# How close to the lower level may I put w?

**Question:** I'm minimising Ω to get level 4 of a small chain. My minimiser brings Ω to within 0.001 hartree⁻¹ of its lowest value, and I can accept 1% of level 3 in the result. Can a figure like this tell me which w to use?

**Reply:** Yes, with one line of arithmetic. For anyone joining in, the model is one particle on six sites with hopping −1 hartree, and its levels $E_k$ are known exactly. The quantity minimised is

$$\Omega=\frac{\langle w-H\rangle}{\langle (w-H)^2\rangle},$$

where $H$ is the Hamiltonian and $w$ is an energy you choose. Its minimum is the first level above $w$. For every $w$ here that is level 4, with level 3 just below $w$. What changes is how strongly Ω penalises a contaminated answer.

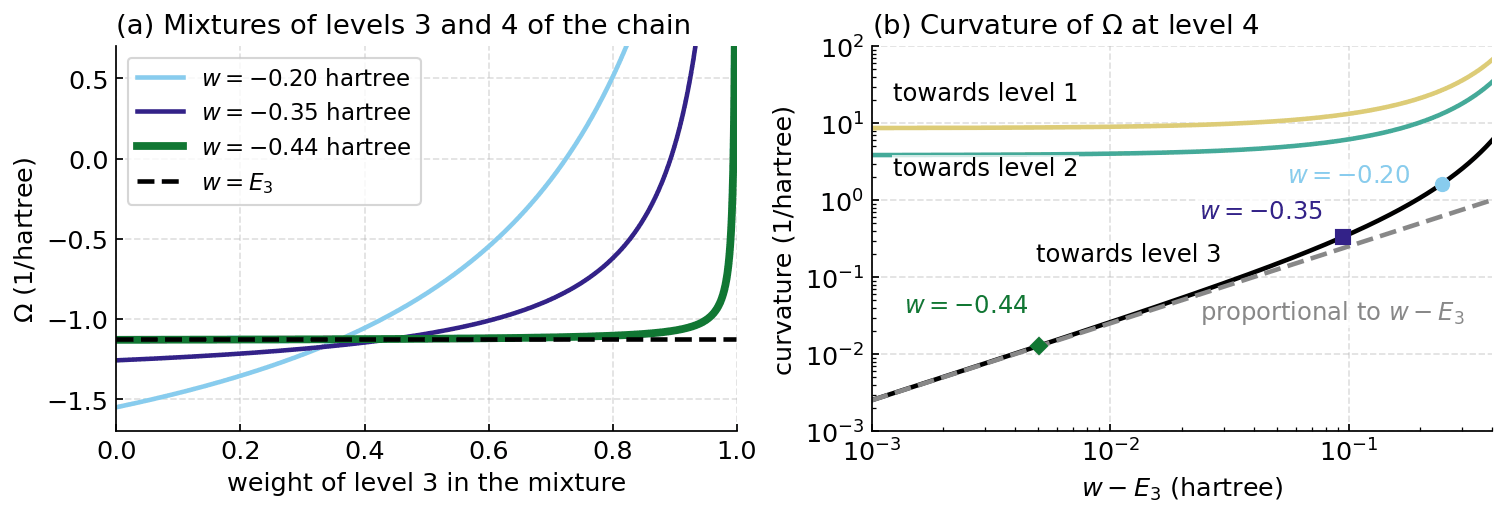

## From curvature to contamination

Panel (b) gives the curvature $K$ of Ω when a small amplitude of another level is mixed into level 4. Weight is amplitude squared, so a small weight $p$ raises Ω by

$$\Delta\Omega\approx\tfrac12 Kp .$$

That makes $K/2$ the starting slope of the matching curve in panel (a). Test it on the light blue curve: with $K\approx1.6$, a weight of 0.2 should cost about 0.16. The curve actually climbs by about 0.2, because it is already bending upwards. So the rule is good for small weights and still gives the right size at 0.2.

Now turn it round for your tolerances:

$$K_{\text{needed}}=\frac{2\,\Delta\Omega}{p}=\frac{2\times0.001}{0.01}=0.2\ \text{hartree}^{-1}.$$

Find 0.2 on the vertical axis of panel (b), go across to the black curve, then drop to the horizontal axis. That is your smallest safe distance between $w$ and level 3. See which of the three markers lie to the right of it: those choices of $w$ meet your target, and the remaining one doesn't.

Use the black curve for this, not the grey dashed line. At this height they have already separated, and the grey line would send you further from level 3 than you need to go.

## What is large and what is negligible

Here is the most level 3 that could hide inside your 0.001:

| $w$ (hartree) | largest weight of level 3 |
|---|---|
| −0.20 | about 0.1% |
| −0.35 | about 0.6% |
| −0.44 | about 13% |

The last entry is no longer a small weight, so I used the full Ω; the rule gives 15%. Levels 3 and 4 are 0.89 hartree apart, so 13% pulls the mean energy down by about 0.12 hartree. At $w=-0.35$ the same tolerance allows only about 0.005 hartree. An Ω that looks converged can therefore hide a poor energy.

Panel (a) shows why. Follow the thick green curve from the left and note how far you get before it clearly leaves the black dashed line. That dashed line is the limit $w=E_3$, where any mixture containing some level 4 has the same Ω, and minimising no longer picks out a state.

Levels 1 and 2 are a much smaller worry. Compare the heights of the teal and black curves above the green diamond: they differ by a factor of about 300. For the same rise in Ω, the weight of level 2 can be only about 1/300 of the weight of level 3. Towards the right edge that advantage shrinks to less than a factor of ten.

The distance from level 3 also tells you what moving $w$ will buy:

- **Below about 0.02 hartree:** black and grey nearly coincide, so doubling the distance roughly halves the contamination you can miss.
- **Beyond about 0.1 hartree:** black climbs faster than grey, so doubling the distance does better than halving it.

For your job, I'd take $w=-0.35$ if you want to stay fairly near level 3, or $w=-0.20$ for a wide margin. If you had to work at $w=-0.44$, you'd need to tighten the tolerance on Ω to about $0.013\times0.01/2\approx6\times10^{-5}$ hartree⁻¹ to keep the same 1% limit.